Dear colleague,

Here is how to extract masses, spins and the radiative correction to the Schwinger exponent from pair-creation rates. Take two model species, A and B, of charge $e$ and spin $0$ or $1/2$, in a constant electric field $E$. Their rates per volume $w$, made up for this exercise and rounded, have independent relative errors $\sigma=0.002$:

\begin{center}
\begin{tabular}{ccc}
$E$ (V/m) & $w_A$ (m$^{-3}$s$^{-1}$) & $w_B$ (m$^{-3}$s$^{-1}$)\\ \hline
$4.0 \times 10^{16}$ & $1.845 \times 10^{6}$ & $3.106 \times 10^{9}$\\
$5.0 \times 10^{16}$ & $6.444 \times 10^{15}$ & $2.126 \times 10^{18}$\\
$8.0 \times 10^{16}$ & $1.730 \times 10^{30}$ & $5.029 \times 10^{31}$\\
$1.0 \times 10^{17}$ & $1.277 \times 10^{35}$ & $1.646 \times 10^{36}$
\end{tabular}
\end{center}

Set $\hbar=c=1$, $e^2=4\pi\alpha$, and keep one charged loop at leading order in $eE/m^2\ll1$. The scalar rate is proportional to $\exp(-S)$, with $S$ the stationary Euclidean action of a circular worldline $z$ of radius $R$. Photon exchange across the circle, in Feynman gauge with cutoff $\epsilon=uR$, contributes
\begin{equation}
\begin{aligned}
S_\gamma&=\frac{e^2}{8\pi^2}\oint\!\oint\frac{dz\cdot dz'}{(z-z')^2+\epsilon^2}
=\alpha\int_0^{2\pi}\frac{\cos\theta\,d\theta}{2-2\cos\theta+u^2}\\
&=\pi\alpha\left[\frac{2+u^2}{u\sqrt{4+u^2}}-1\right]
=\frac{\pi\alpha R}{\epsilon}-\pi\alpha+O(u).
\end{aligned}
\end{equation}
The divergent term adds $\alpha/(2\epsilon)$ to the mass. With $m$ the renormalised mass,
\begin{equation}
S=2\pi Rm-\pi R^2eE-\pi\alpha
\end{equation}
is stationary at $R=m/(eE)$, where $S=\pi m^2/(eE)-\pi\alpha$. To first order in $\alpha$ this equals $\pi m_*^2/(eE)$, with the shifted mass $m_*=m-\alpha eE/(2m)$. Including Schwinger's one-loop prefactor and restoring SI units,
\begin{equation}
w=\frac{2\,\mathrm{Im}\,\mathcal L}{\hbar}=gP\exp\left(\delta-\frac{E_0}{E}\right),\quad
P=\frac{e^2E^2}{8\pi^3\hbar^2c},\quad E_0=\frac{\pi m^2c^3}{e\hbar}.
\end{equation}
For scalars $g=1$ and $\delta=\pi\alpha$, the Affleck--Alvarez--Manton result. For spinors $g=2$, and I assume the same exponential, whose first order is Ritus's two-loop factor $1+\pi\alpha$.

Now treat both masses, both $g$ and a common $\delta$ as unknown. With $x=1/E$, the quantity $y=\ln(w/P)=b-E_0x$ is linear in $x$, with intercept $b=\delta+\ln g$. Writing $\bar x$ for the mean and $D=\sum_i(x_i-\bar x)^2$, least squares gives
\begin{equation}
E_0=-\sum_i\frac{x_i-\bar x}{D}\,y_i,\qquad
b=\sum_i\left[\frac14-\frac{\bar x(x_i-\bar x)}{D}\right]y_i.
\end{equation}
To first order each $y_i$ has error $\sigma$. Summing the squared weights and using $m\propto\sqrt{E_0}$,
\begin{equation}
\sigma_b=\sigma\sqrt{\frac14+\frac{\bar x^2}{D}},\qquad
\frac{\sigma_m}{m}=\frac{\sigma}{2E_0\sqrt D}.
\end{equation}
The data yield
\begin{equation}
\begin{aligned}
m_Ac^2&=(519.995\pm0.010)\ \mathrm{keV},& b_A&=0.7141\pm0.0030,\\
m_Bc^2&=(500.003\pm0.011)\ \mathrm{keV},& b_B&=0.0240\pm0.0030.
\end{aligned}
\end{equation}
The weak-field parameter $\pi E/E_0$ is at most $0.079$.

One intercept cannot separate $g$ from $\delta$. The difference $b_A-b_B$, however, must be $0$ or $\pm\ln2$. It is $0.690\pm0.004$, so A is the spinor and B the scalar. Then
\begin{equation}
\delta=\frac{b_A+b_B-\ln2}{2}=0.0225\pm0.0021,
\end{equation}
with error $\sigma_b/\sqrt2$, agrees with $\pi\alpha=0.0229$. The gap $\pi\alpha-\ln(1+\pi\alpha)=2.6 \times 10^{-4}$ lies below this error: the data establish the correction but cannot test its exponentiation.

The plot below shows the data as $y+E_0x-\ln g$ against $x$, using each species' fitted $E_0$, with $g=2$ for A and $g=1$ for B. The mean height of each set of points is that species' estimate of $\delta$: $0.0210$ for A and $0.0240$ for B. Both means lie within $\sigma_b=0.0030$ of $\pi\alpha$ and far from zero, the value without photon exchange.

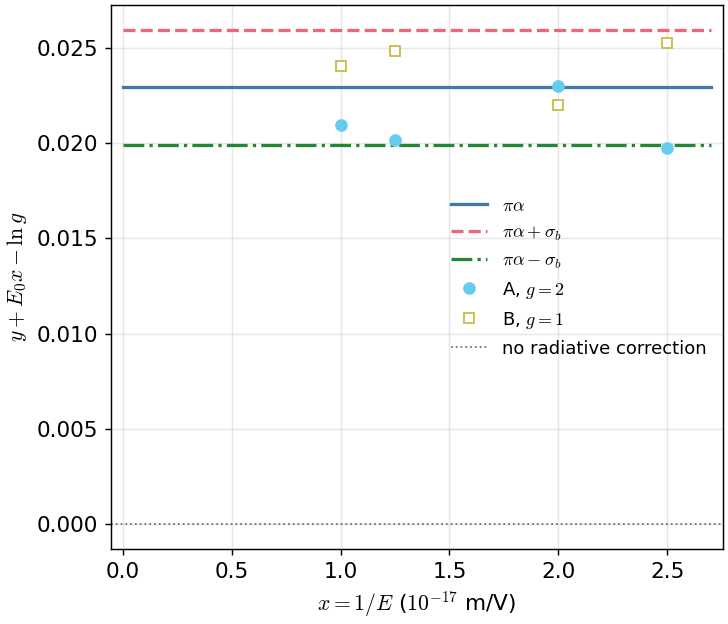

Finally, allow for errors in your fields. Independent relative errors $\eta$ add $(2+E_0/E)\eta$ in quadrature to $\sigma$; keeping this below $\sigma$ at every point requires $\eta<1.8 \times 10^{-5}$. If instead every true field is $1+s$ times its nominal value,
\begin{equation}
y=b+2\ln(1+s)-\frac{E_0}{1+s}\,x.
\end{equation}
The line stays straight, the inferred masses acquire a factor $(1+s)^{-1/2}$, and the spin assignment survives. But $\delta$ shifts by $2\ln(1+s)$, so a calibration error of $s=1.15\,\%$ would imitate the whole radiative correction.

With best wishes